**Problem.** A uniform lead titanate film at 25 °C starts with its polarization upright (the c state). Its substrate is slowly stretched from 0.28 % to 0.6 % misfit, then released. The film leaves a state only when no energy barrier holds it there. Where does it jump, and how wide is the hysteresis loop? Use the Landau energies below, with rough typical coefficients, zero field and ideal electrodes; $P_1,P_2$ lie in the plane and $P_3$ along the normal. Domains, which could lower the energy, are excluded.

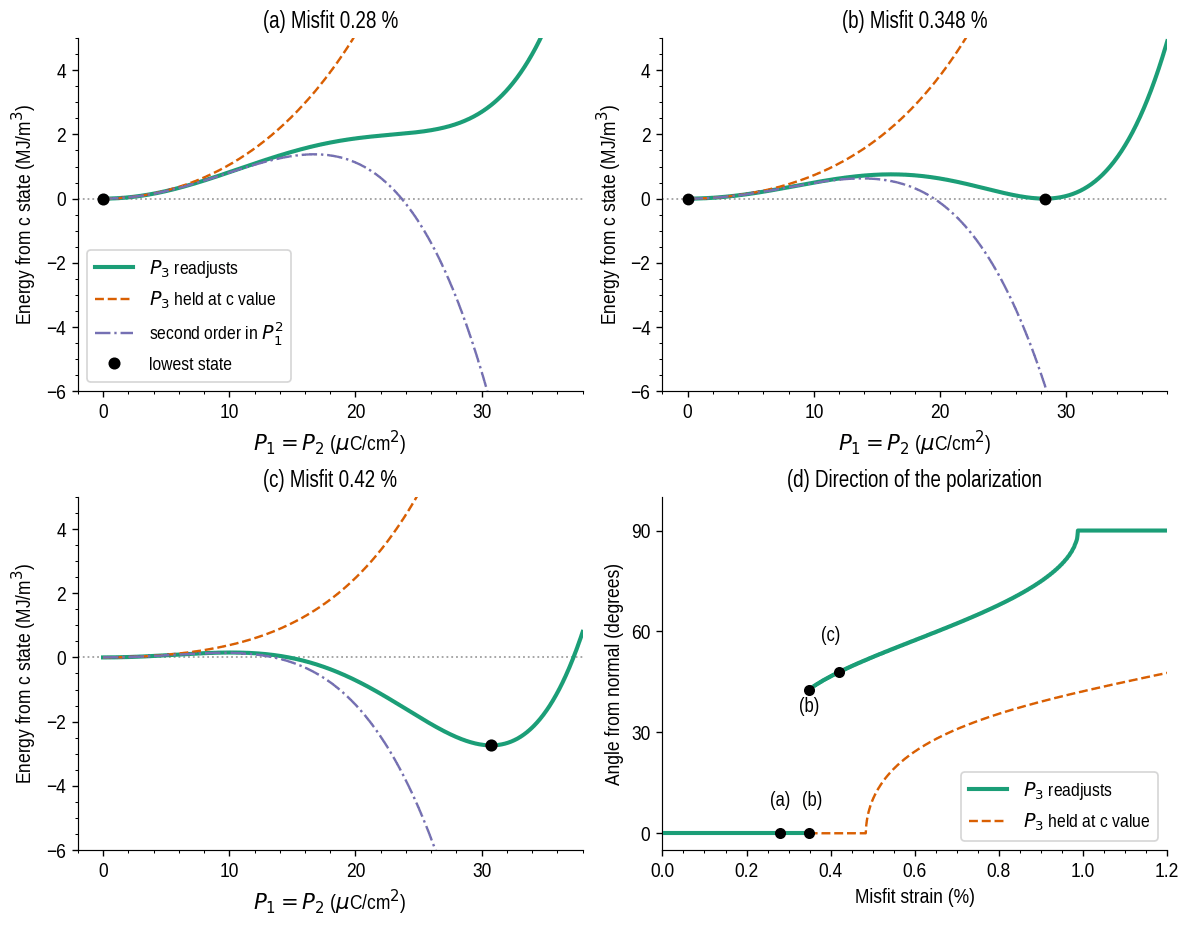

**Solution.** *Stretching.* At (b) the two states tie, but a hill keeps the film upright. A lower hill remains in (c). It vanishes when the initial slope against $P_1^2$ reaches zero. Since $P_3$ already minimizes the c-state energy, its readjustment enters only at order $P_1^4$. The solid and dashed curves therefore share that slope, and the dashed kink in (d) marks the film's actual jump. Go straight up from the kink to the solid curve to find the landing angle.

*Releasing.* The film follows the tilted branch back past (b), still held in its dip. In (a) the dip is gone, so the return jump lies between 0.28 % and 0.348 %.

*Width.* Subtracting these bounds from the kink's misfit gives a loop 0.13 to 0.20 percentage points wide.